Dear colleague,

Two phase readings, one pulse duration and the count of singlet returns fix the exchange energy $J$ and the Zeeman difference $D$ of a Si-MOS double dot. They also fix the geometric phase that each antiparallel spin state collects, although that phase cancels from the conditional phase you read. The readings below are made up for this exercise and rounded as data are.

## The readings

A square exchange pulse acts on two spins, with $J$ and $D$ constant during the pulse and $J=0$ outside it. Evolution is taken as coherent.

- Starting from the singlet, the singlet probability returns to one for the 10th time at the end of a pulse of effective duration $t=$ 999 ± 1 ns. The uncertainty is that of the duration calibration; the closure itself is taken as given.
- The same pulse gives a conditional phase $C=$ 3.14 ± 0.03 rad, reported between 0 and $2\pi$.
- A shorter pulse, ending at the first return, gives $C_1=$ 0.31 ± 0.05 rad.

The uncertainties are independent standard deviations. We want $J$, $D$ and the geometric phases.

## The model

Let $E_1$ and $E_2$ be the Zeeman energies of the two spins, with $D=E_1-E_2>0$ and $J>0$. With dimensionless spin operators,

$$H=E_1S_{1z}+E_2S_{2z}+J\left(\mathbf S_1\cdot\mathbf S_2-\tfrac14\right).$$

The parallel states are eigenstates with energies $\pm(E_1+E_2)/2$. In the basis $(|\!\uparrow\downarrow\rangle,|\!\downarrow\uparrow\rangle)$, where the first arrow is spin 1,

$$H_a=-\frac J2+\frac D2\sigma_z+\frac J2\sigma_x .$$

The last two terms make the Bloch vector precess about the axis $(J,0,D)/W$ at angular frequency $W/\hbar$, where $W=\sqrt{J^2+D^2}$. The singlet points along $-x$, so its probability is

$$P_S(t)=1-\frac{D^2}{W^2}\sin^2\frac{Wt}{2\hbar}.$$

It returns to one after each period $T=h/W$. With $n$ the number of closed cycles,

$$W=\frac{nh}{t}.$$

## Phases of one closed cycle

I write an amplitude's phase factor as $e^{i\varphi}$. A full turn of the Bloch vector multiplies a spinor by $-1$, so after one period

$$U_a(T)=-e^{iJT/2\hbar}\,\mathbb 1 .$$

Both antiparallel states therefore have total phase $\varphi=\pi+JT/2\hbar$, modulo $2\pi$.

The dynamical phase is $-\langle H\rangle T/\hbar$, because $\langle H\rangle$ is conserved. Using $DT/2\hbar=\pi D/W$,

$$\varphi^{\rm dyn}_{\uparrow\downarrow}=\frac{JT}{2\hbar}-\pi\frac DW,\qquad
\varphi^{\rm dyn}_{\downarrow\uparrow}=\frac{JT}{2\hbar}+\pi\frac DW .$$

The geometric phase is the total phase minus the dynamical phase. Modulo $2\pi$,

$$\gamma_{\uparrow\downarrow}=-\beta,\qquad \gamma_{\downarrow\uparrow}=+\beta,\qquad
\beta=\pi\left(1-\frac DW\right).$$

The magnitude $\beta$ is half the solid angle of the cap that the Bloch vector encloses around the precession axis. The two states trace opposite caps with opposite orientation, which gives the two signs.

## What the conditional phase contains

Put spin 1 in a superposition and compare its phase for spin 2 up and spin 2 down, with the same sequence timing. The difference is

$$C=(\varphi_{\downarrow\uparrow}-\varphi_{\uparrow\uparrow})-(\varphi_{\downarrow\downarrow}-\varphi_{\uparrow\downarrow})
=\varphi_{\uparrow\downarrow}+\varphi_{\downarrow\uparrow}-\varphi_{\uparrow\uparrow}-\varphi_{\downarrow\downarrow}.$$

Single-spin phases drop out. The parallel states have no geometric phase, and their dynamical phases sum to zero. The antiparallel geometric phases sum to $-n\beta+n\beta=0$, and the terms $\mp n\pi D/W$ cancel as well. What remains is dynamical:

$$C=\frac{Jt}{\hbar}=2\pi n\frac JW\pmod{2\pi}.$$

## Choosing the branch

For one cycle, $0<J/W<1$ places $2\pi J/W$ between 0 and $2\pi$, so $C_1$ needs no added multiple of $2\pi$. It predicts a phase of 3.1 ± 0.5 rad for the long pulse. The reported $C$ differs from this by 0.04 rad. The nearest alternative branch is 12 standard deviations of the difference away. I therefore use $C$ as reported, and use $C_1$ for this choice alone.

## Inversion

The two relations give

$$J=\frac{\hbar C}{t},\qquad
D=\frac{\hbar}{t}\sqrt{(2\pi n)^2-C^2},\qquad
\frac JD=\frac{C}{\sqrt{(2\pi n)^2-C^2}},$$

$$\beta=\pi\left[1-\sqrt{1-\left(\frac{C}{2\pi n}\right)^2}\right].$$

The duration $t$ sets the energy scale but drops out of $J/D$ and $\beta$.

## How the errors carry through

To first order, the logarithmic differentials of the energies are

$$\frac{dJ}{J}=\frac{dC}{C}-\frac{dt}{t},\qquad
\frac{dD}{D}=-\frac{J^2}{D^2}\frac{dC}{C}-\frac{dt}{t}.$$

Since the errors of $C$ and $t$ are independent, their contributions add in quadrature:

$$\frac{\delta J}{J}=\sqrt{\left(\frac{\delta C}{C}\right)^2+\left(\frac{\delta t}{t}\right)^2},\qquad
\frac{\delta D}{D}=\sqrt{\left(\frac{J^2}{D^2}\frac{\delta C}{C}\right)^2+\left(\frac{\delta t}{t}\right)^2}.$$

The errors of $J$ and $D$ are correlated, because both contain $dC$ and $dt$. I therefore express the ratio and $\beta$ through $C$, as above, and differentiate them directly:

$$\frac{\delta(J/D)}{J/D}=\left(1+\frac{J^2}{D^2}\right)\frac{\delta C}{C},\qquad
\delta\beta=\frac{1}{2n}\frac JD\,\delta C .$$

The inferred parameters are:

| Quantity | Value | Standard error |
|---|---:|---:|
| $J/h$ (kHz) | 500.2 | 4.8 |
| $D/h$ (MHz) | 9.998 | 0.010 |
| $J/D$ | 0.0500 | 0.0005 |
| $\beta$ per cycle (mrad) | 3.93 | 0.08 |

The phase reading contributes more to $\delta J$ than the duration does. For $\delta D$ the order is reversed, because the factor $J^2/D^2$ suppresses the phase contribution.

## What this means for the gate

Over the long pulse, $|\!\uparrow\downarrow\rangle$ and $|\!\downarrow\uparrow\rangle$ acquire geometric phases of −39.3 and +39.3 mrad. Their signs matter for the calibration. If both were mistakenly counted as positive, you would subtract $2n\beta$ from $C$ before inferring $J$. That would lower $J/h$ by 12.5 kHz, which exceeds its standard error.

The plot below compares this downward shift with the standard error of $J/h$ as $C$ varies, for $n=$ 10, $t=$ 999 ± 1 ns and $\delta C=$ 0.03 rad. The shift grows faster than linearly with $C$, while the standard error stays nearly constant. The curves cross below the reported phase, so the sign mistake would be hidden by the errors only at smaller $C$.

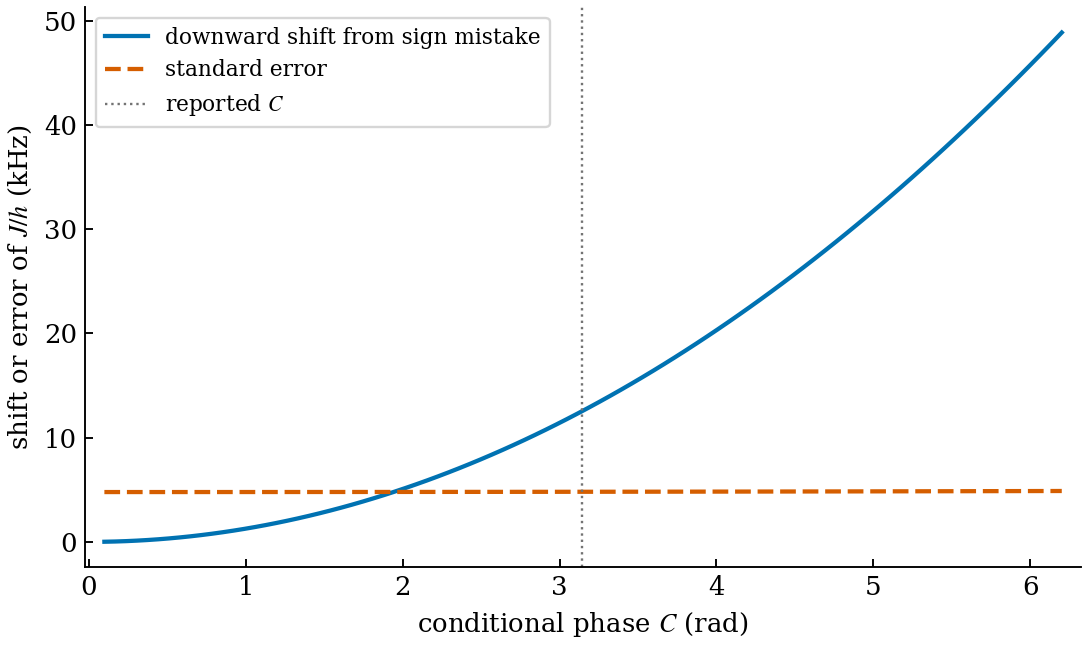

The long pulse closes the precession, so it returns each of the four states $|\!\uparrow\uparrow\rangle$, $|\!\uparrow\downarrow\rangle$, $|\!\downarrow\uparrow\rangle$ and $|\!\downarrow\downarrow\rangle$ to itself, up to a phase. Its conditional phase agrees with $\pi$ within $\delta C$. Within that error it is a CZ gate, up to single-spin $z$ rotations. Setting $C=\pi$ in the closed-cycle relation gives the tuning condition $W=2nJ$, or

$$D=J\sqrt{4n^2-1}.$$

For $n=$ 10 this requires $J/D=$ 0.0501, which lies within one standard error of the inferred ratio.